# Silicon consumed by a eutectic bond

A metal film of thickness $h_M$ that turns completely into eutectic liquid consumes the semiconductor thickness

$$h_S = k\,h_M,\qquad k(x)=\frac{x}{1-x}\,\frac{V_S}{V_M}.$$

Here $x$ is the atomic fraction of semiconductor in the liquid, and $V_S$ and $V_M$ are the volumes per atom in the two solid layers. The semiconductor is silicon on this page. The formula holds for germanium under the same premises, with the $x$ and $V_S$ of germanium.

The page derives the formula twice and then applies it to gold on a polysilicon layer that may run out.

## Model and conventions

- The metal lies on polysilicon, and inert layers bound the pair above and below. No atoms enter or leave, and the bonded area stays fixed.
- Both solids are pure. They form one liquid and no compound.
- Thicknesses and atomic volumes refer to the solid layers at one common temperature. If the polysilicon has pores, $V_S$ includes their share of the volume.
- At the eutectic temperature $T_E$, the liquid of fraction $x$ is in equilibrium with both solids. Slightly above $T_E$, liquid in equilibrium with solid metal has fraction $x_M$, and liquid in equilibrium with solid silicon has fraction $x_S$, where $x_M<x<x_S$. Both tend to $x$ as the temperature falls to $T_E$.

The numerical model of gold on polysilicon uses the assumed values $x=$ 0.19, $V_S=$ 20 Å³ and $V_M=$ 17 Å³. They give $k=$ 0.276. This number, and every thickness computed from it, belongs to the model.

## Derivation 1: count the atoms

Take a column of unit area. The metal film contains

$$N_M=\frac{h_M}{V_M}$$

atoms per area. The consumed part of the polysilicon contributes

$$N_S=\frac{h_S}{V_S}$$

atoms per area. When the metal has been fully converted, all these atoms are in the liquid. Its silicon fraction is therefore

$$x=\frac{N_S}{N_S+N_M}.$$

Multiply by the denominator and collect the terms in $N_S$:

$$(1-x)N_S=xN_M,\qquad \frac{N_S}{N_M}=\frac{x}{1-x}.$$

Insert the two thicknesses:

$$\frac{h_S}{V_S}=\frac{x}{1-x}\,\frac{h_M}{V_M},\qquad h_S=h_M\,\frac{x}{1-x}\,\frac{V_S}{V_M}.$$

The atomic volume of the liquid does not appear, because both thicknesses describe solid that has disappeared.

## Derivation 2: follow the two melting fronts

This route starts from diffusion in the liquid. It finds how fast each solid dissolves slightly above $T_E$, and then lets the temperature fall to $T_E$.

### Coordinate and fluxes

Measure position by the number of atoms per area, $m$, counted from a surface that no net number of atoms crosses. This surface starts at the original contact plane. Metal lies at negative $m$ and silicon at positive $m$.

After time $t$, $A(t)$ metal atoms and $B(t)$ silicon atoms per area have dissolved. The liquid occupies $-A<m<B$.

Let $u(m,t)$ be the local silicon fraction in the liquid. Silicon diffuses towards the metal with flux

$$J=\mathcal D\,\frac{\partial u}{\partial m},\qquad \mathcal D=n^2D,$$

where $n$ is the number of liquid atoms per volume and $D$ is the interdiffusion coefficient. The factor $n^2$ arises because Fick's law gives $nD\,\partial u/\partial z$ and $dm=n\,dz$. With constant $\mathcal D$, conservation of silicon gives

$$\frac{\partial u}{\partial t}=\mathcal D\,\frac{\partial^2u}{\partial m^2}.$$

### Balance at each front

At the metal front, $dA$ atoms of pure metal become liquid of fraction $x_M$. Diffusion must bring the silicon in this new liquid:

$$J(-A)=x_M\,\frac{dA}{dt}.$$

At the silicon front, $dB$ atoms of pure silicon become liquid of fraction $x_S$. The surplus silicon must leave by diffusion:

$$J(B)=(1-x_S)\,\frac{dB}{dt}.$$

### Solution

Start with no liquid and set

$$A=2\alpha\sqrt{\mathcal Dt},\qquad B=2\beta\sqrt{\mathcal Dt},\qquad u=c_1+c_2\,\mathrm{erf}\!\left(\frac{m}{2\sqrt{\mathcal Dt}}\right).$$

This $u$ satisfies the diffusion equation. Its flux is

$$J=c_2\sqrt{\frac{\mathcal D}{\pi t}}\;e^{-m^2/(4\mathcal Dt)}.$$

Since $dA/dt=\alpha\sqrt{\mathcal D/t}$ and $dB/dt=\beta\sqrt{\mathcal D/t}$, the front balances become

$$c_2=\sqrt\pi\,x_M\,\alpha e^{\alpha^2}=\sqrt\pi\,(1-x_S)\,\beta e^{\beta^2}.\tag{1}$$

The liquid has fraction $x_M$ at one front and $x_S$ at the other. Subtracting these two conditions removes $c_1$:

$$x_S-x_M=c_2\,(\mathrm{erf}\,\alpha+\mathrm{erf}\,\beta).\tag{2}$$

Equation (1) makes $\beta$ a rising function of $\alpha$. The right side of (2) then rises from zero without bound, so there is one solution.

The ratio of dissolved atoms, $r=B/A=\beta/\alpha$, does not change with time. From (1),

$$r=\frac{x_M}{1-x_S}\,e^{\alpha^2-\beta^2}.\tag{3}$$

### The eutectic limit

Let the temperature fall to $T_E$, so that $x_S-x_M\to0$. By (1) and (2), this difference is at least $\sqrt\pi\,x_M\alpha\,\mathrm{erf}\,\alpha$ and also at least $\sqrt\pi\,(1-x_S)\beta\,\mathrm{erf}\,\beta$. Both $\alpha$ and $\beta$ must therefore vanish. The exponential in (3) tends to 1, and

$$\frac BA\to\frac{x}{1-x}.$$

The dissolved thicknesses are $V_MA$ and $V_SB$. At the moment when the metal is used up, $V_MA=h_M$, and hence

$$h_S=V_SB=h_M\,\frac{x}{1-x}\,\frac{V_S}{V_M}.$$

In this limit the whole liquid has fraction $x$ and is already saturated with silicon, so consumption stops there.

### A check at finite superheat

For assumed front compositions $x_M=$ 0.17 and $x_S=$ 0.21, equations (1) and (2) give $\alpha=$ 0.299, $\beta=$ 0.0700 and $r=$ 0.2341. The eutectic limit is $x/(1-x)=$ 0.2346.

Integrating the profile $u$ across the liquid gives $B$ silicon atoms per area, the number that left the solid. The diffusion solution thus conserves silicon.

## What each route assumes

Both routes use the closed column, pure solids and absence of compounds stated above. They differ in what else they need.

| | Atom count | Melting fronts |
|---|---|---|
| Conservation of atoms | Applied once, to the whole column | Applied at each front and within the liquid |
| Liquid composition | Mean fraction $x$ is given at the end | Equilibrium fractions are given at the two fronts |
| Shape of the fronts | Not needed | Flat and parallel |
| Transport | Not needed | Diffusion with constant $\mathcal D$, no convection |
| Start | Not needed | Clean contact with no liquid |
| Temperature | Enters through $x$ | Constant, then lowered to $T_E$ |
| What it gives | Final amounts | Amounts at each moment until one layer runs out |

The atom count therefore also covers rough fronts and a stirred liquid, provided that the final mean composition is $x$. The front calculation adds that, in the eutectic limit, the two layers disappear in the fixed thickness ratio $k$ from the start.

## When the polysilicon may run out

Let the polysilicon have thickness $h_P$. The product $kh_M$ is the silicon demand, and $h_P$ is the supply. In the eutectic limit, the consumed thickness is

$$h_{\mathrm{used}}=\min(h_P,\;kh_M).$$

If $h_P<kh_M$, the silicon runs out first. It can convert a metal thickness $h_P/k$, which leaves solid metal of thickness

$$h_{M,\mathrm{left}}=h_M-\frac{h_P}{k}.$$

If $h_P>kh_M$, the metal runs out first and polysilicon of thickness $h_P-kh_M$ remains.

For a metal film of 500 nm, the model's demand is 138 nm. Two polysilicon layers then end differently:

| Polysilicon supplied (nm) | Polysilicon used (nm) | Polysilicon left (nm) | Metal left (nm) |
|---|---|---|---|
| 80 | 80 | 0 | 210 |
| 200 | 138 | 62.0 | 0 |

### Bonding above the eutectic temperature

At a fixed temperature above $T_E$, the liquid can have any fraction from $x_M$ to $x_S$. Final equilibrium then has three cases:

- **$h_P<k(x_M)h_M$:** all polysilicon dissolves and some metal stays solid.
- **$k(x_M)h_M\le h_P\le k(x_S)h_M$:** both layers dissolve completely.
- **$h_P>k(x_S)h_M$:** all metal dissolves and some polysilicon stays solid.

With the assumed front compositions used above, the middle case runs from 120 nm to 156 nm of polysilicon for the same metal film. When silicon is in surplus, the final demand follows from $x_S$, which is larger than the eutectic $x$.

In the eutectic limit, the metal left falls to zero at the same supply, 138 nm, at which polysilicon begins to remain; above $T_E$ these two points move apart, and between them no solid is left. The curves give the final thickness of each solid layer against $h_P$ for a metal film of 500 nm, with the model's atomic volumes and $x=$ 0.19 in the eutectic limit, and with $x_M=$ 0.17 and $x_S=$ 0.21 at the higher temperature.

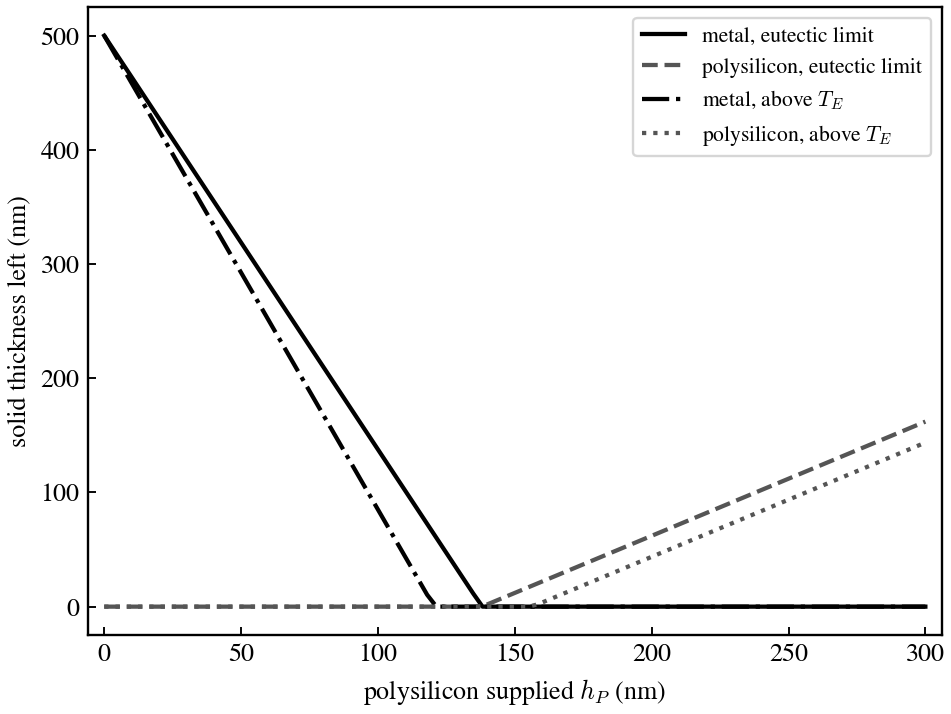

### Choosing the metal thickness

To keep at least $h_{\mathrm{keep}}$ of polysilicon, require

$$h_M\le\frac{h_P-h_{\mathrm{keep}}}{k}.$$

For $h_P=$ 200 nm and $h_{\mathrm{keep}}=$ 100 nm, the model allows 362 nm of metal in the eutectic limit. At the higher temperature, $k(x_S)$ replaces $k$ and the allowance falls to 320 nm.

## Two checks on the input

**Use the atomic fraction.** If a phase diagram gives the silicon mass fraction $w$, use the mass densities $\rho_M$ and $\rho_S$ of the solid layers:

$$h_S=h_M\,\frac{w}{1-w}\,\frac{\rho_M}{\rho_S}.$$

This is the same result, because $w/(1-w)=[x/(1-x)](m_S/m_M)$ and $\rho=m/V$ for atomic mass $m$. Putting $w$ in the place of $x$ while keeping the atomic volumes multiplies the demand by $m_S/m_M$. For silicon and gold, with masses 28.085 amu and 196.967 amu, this false factor is 0.143.

**Carry the uncertainty in $x$.** Differentiating $\ln k$ at fixed atomic volumes gives, to first order,

$$\frac{\delta h_S}{h_S}=\frac{\delta x}{x(1-x)}.$$

In the model, a change of 0.01 in $x$ shifts the silicon demand by 6.5 %.